Dear Ines,

In the model of Co/Cu stacks below, resistance readings on stacks of known area yield three microscopic numbers: the density of conducting modes and the two spin-dependent transmission probabilities of one interface. The readings used here were made up for this exercise and rounded to tens, so the answers describe these invented stacks and not real Co/Cu.

\textbf{Model.} Current flows perpendicular to the layers, between reflectionless contacts, in linear response. Each spin has $M$ modes in every layer, or $m=M/A$ per cross-sectional area $A$. Spins do not flip, and carriers scatter at the interfaces alone. An interface transmits a carrier arriving in any mode, from either side, with probability $T_+$ or $T_-$, depending on whether its spin is parallel or antiparallel to the magnetisation of the adjoining Co layer. These probabilities do not vary over the energies that carry the current. The label $+$ goes to the orientation with the larger transmission, whichever it is. Between interfaces the phase is lost, so intensities add.

\textbf{Two interfaces.} Let $R_i=1-T_i$. A carrier can cross directly, or after one, two or more round trips between the interfaces, and each round trip brings a factor $R_1R_2$. Hence, for $T_1,T_2>0$,
\begin{equation}
T_{12}=T_1T_2\sum_{k=0}^{\infty}(R_1R_2)^k=\frac{T_1T_2}{1-R_1R_2}.
\end{equation}
Since $1-R_1R_2=T_1+T_2-T_1T_2$, it follows that
\begin{equation}
\frac{1-T_{12}}{T_{12}}=\frac{1}{T_1}+\frac{1}{T_2}-2=\frac{R_1}{T_1}+\frac{R_2}{T_2}.
\label{add}
\end{equation}
For a single mode and two interfaces, the coherent probability $T_1T_2/|1-\sqrt{R_1R_2}\,e^{i\theta}|^2$ has the same value after averaging over a uniformly distributed round-trip phase $\theta$: in the squared geometric series the cross terms average to zero.

\textbf{Ohm's law.} Write $x_\pm=(1-T_\pm)/T_\pm$. Repeated use of (\ref{add}) gives $T(N)=1/(1+Nx)$ for $N$ equal interfaces. With one interface per length $d$ and $L=Nd$, this is $T=L_0/(L+L_0)$, where $L_0=d/x$. The Landauer formula then gives each spin the resistance $(h/e^2M)(1+L/L_0)$: a contact term plus a term proportional to length.

\textbf{Two magnetic states.} A stack with $N$ interfaces has $N/2$ Co layers, and I take $N/2$ even. In the antiparallel state successive Co layers have opposite magnetisations, so each spin meets $N/2$ interfaces of either kind. The two spins conduct in parallel, and the area--resistance product is
\begin{equation}
u=\alpha+\beta N,\qquad \alpha=\frac{h}{2e^2m},\qquad \beta=\alpha\,\frac{x_++x_-}{2}.
\label{ap}
\end{equation}
In the parallel state each spin meets one kind of interface throughout, so
\begin{equation}
v=\alpha\,\frac{(1+Nx_+)(1+Nx_-)}{1+N(x_++x_-)/2}.
\label{p}
\end{equation}
Multiplying $u-v$ by $u$ removes the denominator:
\begin{equation}
D\equiv\sqrt{u(u-v)}=\gamma N,\qquad \gamma=\alpha\,\frac{x_--x_+}{2}.
\label{d}
\end{equation}
The three coefficients therefore determine the model:
\begin{equation}
x_\pm=\frac{\beta\mp\gamma}{\alpha},\qquad T_\pm=\frac{\alpha}{\alpha+\beta\mp\gamma},\qquad m=\frac{h}{2e^2\alpha}.
\label{inv}
\end{equation}
Exchanging $x_+$ and $x_-$ leaves $u$ and $v$ unchanged, so the readings cannot tell which spin orientation has the larger transmission.

\textbf{Readings.} All products are in $\Omega\,\mathrm{nm}^2$. Each reading has an independent standard error $\sigma=20\ \Omega\,\mathrm{nm}^2$, rounding included. The area carries a separate relative standard error of 2\%, common to all readings. The last column is computed from the two before it.

\begin{center}
\begin{tabular}{cccc}
$N$ & $u$ (antiparallel) & $v$ (parallel) & $D$ \\ \hline
4 & 3070 & 2190 & 1644 \\
8 & 5200 & 3230 & 3201 \\
12 & 7370 & 4170 & 4856 \\
16 & 9560 & 5150 & 6493
\end{tabular}
\end{center}

\textbf{Inversion.} With $\bar N$ and $\bar u$ the means over the four stacks and $S=\sum_i(N_i-\bar N)^2$, I use the least-squares estimates
\begin{equation}
\beta=\frac{\sum_i(N_i-\bar N)u_i}{S},\qquad \alpha=\bar u-\beta\bar N,\qquad \gamma=\frac{\sum_iN_iD_i}{\sum_iN_i^2}.
\end{equation}
They give $\alpha=890$, $\beta=541$ and $\gamma=405$, all in $\Omega\,\mathrm{nm}^2$. From (\ref{inv}), $x_+=0.153$ and $x_-=1.063$. In the antiparallel state both spins have the same $L_0=d\alpha/\beta=1.65\,d$, the length at which the ohmic term equals the contact term.

Put back into (\ref{ap}) and (\ref{p}), these parameters reproduce all eight readings, with a largest misfit of $1.1\,\sigma$.

The area--resistance product is plotted against the number of interfaces $N$, with the readings as points and (\ref{ap}) and (\ref{p}) as curves, drawn for continuous $N$ with $\alpha=890$, $\beta=541$ and $\gamma=405$, all in $\Omega\,\mathrm{nm}^2$, held fixed. Both curves start from the contact term $\alpha$ at $N=0$, and the gap between the two magnetic states widens as interfaces are added.

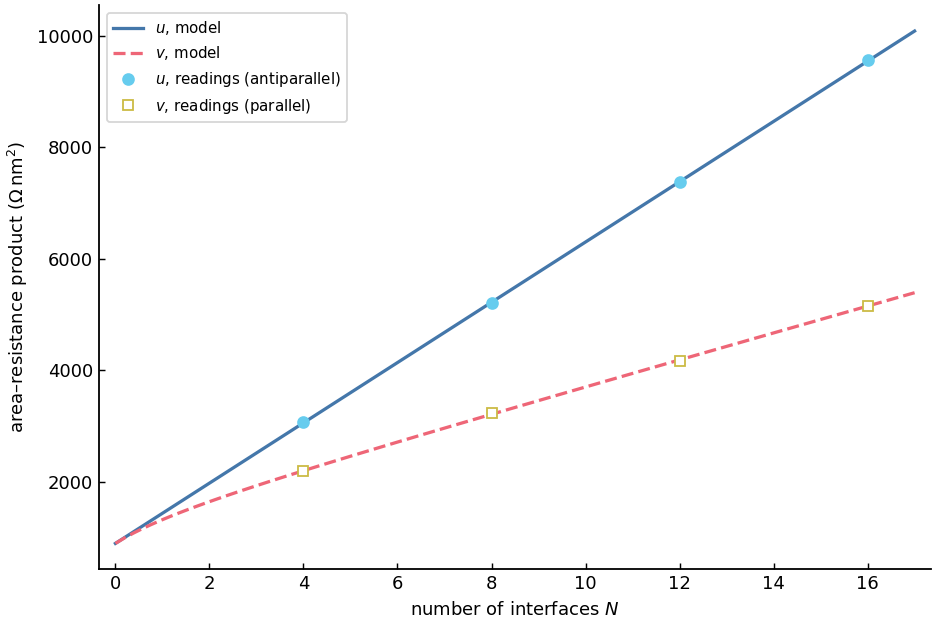

\textbf{How the errors carry through.} The same $u_i$ enter $\alpha$, $\beta$ and $\gamma$, so their errors are correlated, and I trace everything back to the readings. To first order,
\begin{equation}
dD_i=g_i\,du_i-k_i\,dv_i,\qquad g_i=\frac{2u_i-v_i}{2D_i},\qquad k_i=\frac{u_i}{2D_i},
\end{equation}
and, from (\ref{inv}),
\begin{equation}
dx_\pm=\frac{d\beta\mp d\gamma-x_\pm\,d\alpha}{\alpha}.
\end{equation}
Define the weights
\begin{equation}
b_i=\frac{N_i-\bar N}{S},\qquad a_i=\frac14-\bar N b_i,\qquad w_i=\frac{N_i}{\sum_jN_j^2}.
\end{equation}
Then $d\alpha=\sum_ia_i\,du_i$, $d\beta=\sum_ib_i\,du_i$ and $d\gamma=\sum_iw_i\,dD_i$. Collecting the coefficient of each independent reading gives
\begin{equation}
\sigma^2(x_\pm)=\frac{\sigma^2}{\alpha^2}\sum_i\left[(b_i\mp w_ig_i-x_\pm a_i)^2+(w_ik_i)^2\right].
\label{err}
\end{equation}
Because $T=1/(1+x)$, the last step is $\sigma(T_\pm)=T_\pm^2\,\sigma(x_\pm)$.

The area error acts differently. It multiplies every $u_i$ and $v_i$ by one factor, and $\alpha$, $\beta$ and $\gamma$ all scale with that factor. It therefore cancels from $x_\pm$ and $T_\pm$, but enters $m$. With $\epsilon$ the relative area error, independent of the reading errors,
\begin{equation}
\frac{\sigma(m)}{m}=\sqrt{\frac{\sigma^2(\alpha)}{\alpha^2}+\epsilon^2},\qquad
\sigma^2(\alpha)=\sigma^2\left(\frac14+\frac{\bar N^2}{S}\right).
\end{equation}

\textbf{Result.} With one standard error each,
\begin{equation}
T_+=0.867\pm0.005,\qquad T_-=0.485\pm0.007,
\end{equation}
\begin{equation}
m=(14.5\pm0.5)\ \mathrm{nm}^{-2}\quad\mbox{per spin}.
\end{equation}

The terms of (\ref{err}) also say what to measure again. The antiparallel reading at $N=4$ supplies 66\% of the variance of $T_+$ and 64\% of that of $T_-$. With these estimators, a given fractional cut in the variance of one reading therefore helps both transmissions most if it is made there.

Yours,

Paul